\section*{Density of states of the weakly compensated impurity band}

\subsection*{Statement}

A crystal contains donors of density $N_D$ and acceptors of density $N_A=KN_D$ with $K\ll1$, placed independently at random (Poisson statistics). The temperature is zero and impurities are point charges in a medium of relative permittivity $\kappa$. In the model used here every acceptor is negative, its nearest donor is ionised, and all other donors are neutral. An acceptor with its ionised donor is called a 1-complex. In SI units, define
\begin{equation}
C=\frac{e^2}{4\pi\varepsilon_0\kappa},\qquad R_D=\left(\frac{3}{4\pi N_D}\right)^{1/3},\qquad \varepsilon_D=\frac{C}{R_D}.
\label{eq:scales}
\end{equation}
The electron level of donor $i$, measured from that of an isolated donor, is the energy of an electron on it in the field of all other charges:
\begin{equation}
E_i=C\Big(\sum_{\text{acceptors }a}\frac{1}{|\mathbf r_i-\mathbf r_a|}-\sum_{\text{ionised }j\ne i}\frac{1}{|\mathbf r_i-\mathbf r_j|}\Big).
\label{eq:level}
\end{equation}
The density of states $g(E)$ counts these levels per volume and energy. It has two tails and a main peak.

\textbf{Tails.} To first order in $N_A$, for $E\gg\varepsilon_D$,
\begin{equation}
g(E)\simeq\frac{4\pi N_DN_AC^3}{E^4},\qquad g(-E)\simeq\frac{2\pi N_DN_AC^3}{E^4},
\label{eq:tails}
\end{equation}
where $\simeq$ means that the integrated counts beyond $E$ have a ratio tending to 1.

\textbf{Main peak.} If every 1-complex is replaced by an independent point dipole, the neutral donors have
\begin{equation}
g(E)=\frac{(1-K)N_D}{\pi}\int_0^\infty\cos(Et)\,e^{-(\gamma t)^{3/2}}dt,\qquad
\gamma=\varepsilon_D\left(\frac{\sqrt2\,\pi K}{5}\right)^{2/3}.
\label{eq:peak}
\end{equation}
This is a symmetric stable law of index $3/2$. The five problems prove these statements and apply them.

\subsection*{Problem 1: the upper tail}

Find the level density of the ionised donors, and show that neutral donors do not change its leading term at large positive $E$. Consider one complex at a time.

\textbf{Solution.} The ionised donors have
\begin{equation}
g_{\rm ion}(E)=\frac{4\pi N_DN_AC^3}{E^4}\,e^{-(\varepsilon_D/E)^3},\qquad E>0.
\label{eq:ion}
\end{equation}
Proof. By \eqref{eq:level}, an ionised donor at distance $r$ from its acceptor has $E=C/r$, since its own charge is excluded. Its level lies above $E$ if at least one donor lies within $C/E$ of the acceptor. The mean number of donors in that ball is
\begin{equation}
v=\frac{4\pi}{3}N_D\left(\frac CE\right)^3=\left(\frac{\varepsilon_D}{E}\right)^3,
\end{equation}
so the count above $E$ is $N_A(1-e^{-v})$. Minus its derivative with respect to $E$ is \eqref{eq:ion}.

A neutral donor at distance $r_2$ from the acceptor and $s$ from the ionised donor has the level $C(1/r_2-1/s)$. If this exceeds $E$, then $r_2<C/E$. The mean number of donors in the ball other than the nearest one is $v-(1-e^{-v})\le v^2/2$. The neutral count is therefore at most $N_Av^2/2$, while the ionised count tends to $N_Av$ as $v\to0$. This proves the first law in \eqref{eq:tails}.

\subsection*{Problem 2: the lower tail}

Find the leading count of levels below $-E$ for $E\gg\varepsilon_D$, again for one complex at a time.

\textbf{Solution.} The count is
\begin{equation}
M(E)\simeq\frac{2\pi}{3}N_AN_D\left(\frac CE\right)^3,
\label{eq:lowcount}
\end{equation}
half of the upper count. Proof. Ionised donors have positive levels, so these states belong to neutral donors close to an ionised one. Let the ionised donor lie at distance $r_1$ from its acceptor. Every other donor lies outside the ball of radius $r_1$ about the acceptor, with density $N_D$. The volume within $s_0<2r_1$ of the ionised donor and outside that ball is
\begin{equation}
V(s_0)=\int_0^{s_0}2\pi s^2\left(1+\frac{s}{2r_1}\right)ds=\frac{2\pi s_0^3}{3}+\frac{\pi s_0^4}{4r_1}.
\end{equation}
The level lies below $-E$ if $1/s-1/r_2>E/C$. Because $r_2\ge r_1$, this condition holds for $s<C/(E+C/r_1)$ and requires $s<C/E$. At fixed $r_1$ both bounds give the leading volume $\tfrac{2\pi}{3}(C/E)^3$. The volume never exceeds $\tfrac{4\pi}{3}(C/E)^3$, so dominated convergence permits the average over $r_1$. This gives \eqref{eq:lowcount}, and minus its derivative gives the second law in \eqref{eq:tails}.

\subsection*{Problem 3: dipoles of one strength}

A neutral donor sits at the origin. Point dipoles of density $N_A$, with random positions and directions, each shift its level by $p\cos\theta/R^2$. Find the characteristic function $\varphi(t)=\langle e^{iEt}\rangle$, and express $p$ for a 1-complex.

\textbf{Solution.} For $t>0$,
\begin{equation}
\varphi(t)=\exp\left[-\frac{8\pi\sqrt{2\pi}}{15}\,N_A(pt)^{3/2}\right],\qquad p=Cr.
\label{eq:char}
\end{equation}
Proof. Let the acceptor be at $\mathbf R$ and its ionised donor at $\mathbf R+\mathbf r$, with angle $\theta$ between $\mathbf R$ and $\mathbf r$. To first order in $r/R$,
\begin{equation}
C\left(\frac1R-\frac1{|\mathbf R+\mathbf r|}\right)=\frac{Cr\cos\theta}{R^2},
\end{equation}
hence $p=Cr$. Campbell's theorem for a Poisson process gives
\begin{equation}
-\ln\varphi=N_A\int d^3R\,\Big\langle1-e^{itp\cos\theta/R^2}\Big\rangle .
\end{equation}
The average over directions is taken first. It removes the odd sine part and leaves $1-\cos(a/R^2)$ with $a=pt|\cos\theta|$. With $y=\sqrt a/R$ and two integrations by parts, whose boundary terms vanish,
\begin{equation}
\int_0^\infty R^2\Big(1-\cos\frac a{R^2}\Big)dR
=a^{3/2}\int_0^\infty\frac{1-\cos y^2}{y^4}dy
=\frac{4a^{3/2}}{3}\int_0^\infty\cos y^2\,dy
=\frac{\sqrt{2\pi}}{3}a^{3/2}.
\end{equation}
The angular factor is $2\pi\int_{-1}^1|u|^{3/2}du=8\pi/5$. The product of the two factors gives \eqref{eq:char}.

\subsection*{Problem 4: the arm length and the width}

Average over the arm $r$ of the 1-complexes. Find $\gamma$, the peak height and the full width at half maximum.

\textbf{Solution.} The scale $\gamma$ is that of \eqref{eq:peak}, and
\begin{equation}
g(0)=\frac{(1-K)N_D\,\Gamma(5/3)}{\pi\gamma},\qquad W=2h\gamma,
\label{eq:height}
\end{equation}
where $h>0$ solves
\begin{equation}
\int_0^\infty\cos(hs)\,e^{-s^{3/2}}ds=\tfrac12\Gamma(5/3).
\label{eq:half}
\end{equation}
Proof. Dipoles of different strength are independent Poisson sets, so their exponents add and $p^{3/2}$ is replaced by its mean. For the nearest donor, $v=(r/R_D)^3$ has the probability density $e^{-v}$. Thus
\begin{equation}
\langle r^{3/2}\rangle=R_D^{3/2}\int_0^\infty v^{1/2}e^{-v}dv=\frac{\sqrt\pi}{2}R_D^{3/2}.
\end{equation}
With $N_A=KN_D$ and $N_D=3/(4\pi R_D^3)$, the exponent becomes
\begin{equation}
\frac{8\pi\sqrt{2\pi}}{15}\,K\,\frac{3}{4\pi R_D^3}\,\frac{\sqrt\pi}{2}\,(CR_Dt)^{3/2}
=\frac{\sqrt2\,\pi}{5}K(\varepsilon_Dt)^{3/2}=(\gamma t)^{3/2}.
\end{equation}
Fourier inversion, multiplied by the density $(1-K)N_D$ of neutral donors, gives \eqref{eq:peak}. At $E=0$ the integral is $\int_0^\infty e^{-(\gamma t)^{3/2}}dt=\Gamma(5/3)/\gamma$. Setting $E=h\gamma$ and $s=\gamma t$ turns the half-height condition into \eqref{eq:half}.

Expanding the cosine and integrating term by term gives a convergent series for the left side of \eqref{eq:half}:
\begin{equation}
\frac23\sum_{k=0}^\infty\frac{(-1)^kh^{2k}}{(2k)!}\,\Gamma\left(\frac{4k+2}{3}\right).
\end{equation}
Its numerical solution is $h=$ 1.44. Hence $\gamma$ equals 0.924 $\varepsilon_DK^{2/3}$, and $W$ equals 2.66 $\varepsilon_DK^{2/3}$.

\subsection*{Problem 5: Si:P}

Apply the model to Si:P with $K=$ 0.01 and $N_D=$ 10¹⁵ cm$^{-3}$. Find the energy scales, the main peak, and the tails at 6 meV, 8 meV and 12 meV from the isolated donor level.

\textbf{Solution.} The peak has a full width of 0.245 meV and a height of 3.34 × 10¹⁵ per cm$^3$ and per meV.

Proof. The static dielectric constant is $\kappa=$ 11.7 (compiled value at 300 K, Ioffe Institute), and the model assumes the same value at zero temperature. Then \eqref{eq:scales} gives $R_D=$ 62.0 nm and $\varepsilon_D=$ 1.98 meV. The acceptor density is 1.00 × 10¹³ cm$^{-3}$. Equation \eqref{eq:peak} gives $\gamma=$ 0.0851 meV, and \eqref{eq:height} gives the stated width and height. The width is 0.123 of $\varepsilon_D$.

Compared with the main peak at $K=$ 0.01, the peak at $K=$ 0.005 is higher and narrower, and the one at $K=$ 0.02 is lower and broader. The curves show \eqref{eq:peak} for the neutral donors, with $N_D=$ 10¹⁵ cm$^{-3}$ and $\kappa=$ 11.7 held fixed.

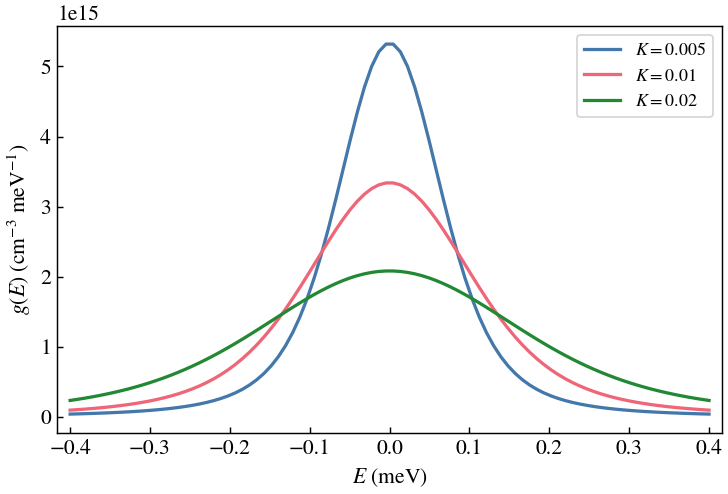

A dipole of arm $R_D$, seen along its axis, produces the shift $\gamma$ at the distance $R_D\sqrt{\varepsilon_D/\gamma}$, which is 4.83 $R_D$. 

The tails follow from \eqref{eq:tails} and \eqref{eq:ion}, with densities per cm$^3$ and per meV:

\begin{center}
\begin{tabular}{cccc}
$E$ (meV) & $g(E)$, leading & $g_{\rm ion}(E)$ & $g(-E)$, leading\\
\hline
6 & 1.81 × 10¹¹ & 1.74 × 10¹¹ & 9.04 × 10¹⁰\\
8 & 5.72 × 10¹⁰ & 5.63 × 10¹⁰ & 2.86 × 10¹⁰\\
12 & 1.13 × 10¹⁰ & 1.12 × 10¹⁰ & 5.65 × 10⁹
\end{tabular}
\end{center}

The second and third columns differ by the factor $e^{-(\varepsilon_D/E)^3}$, the probability that no donor lies closer to the acceptor than $C/E$. These numbers are results of the 1-complex model for the stated doping.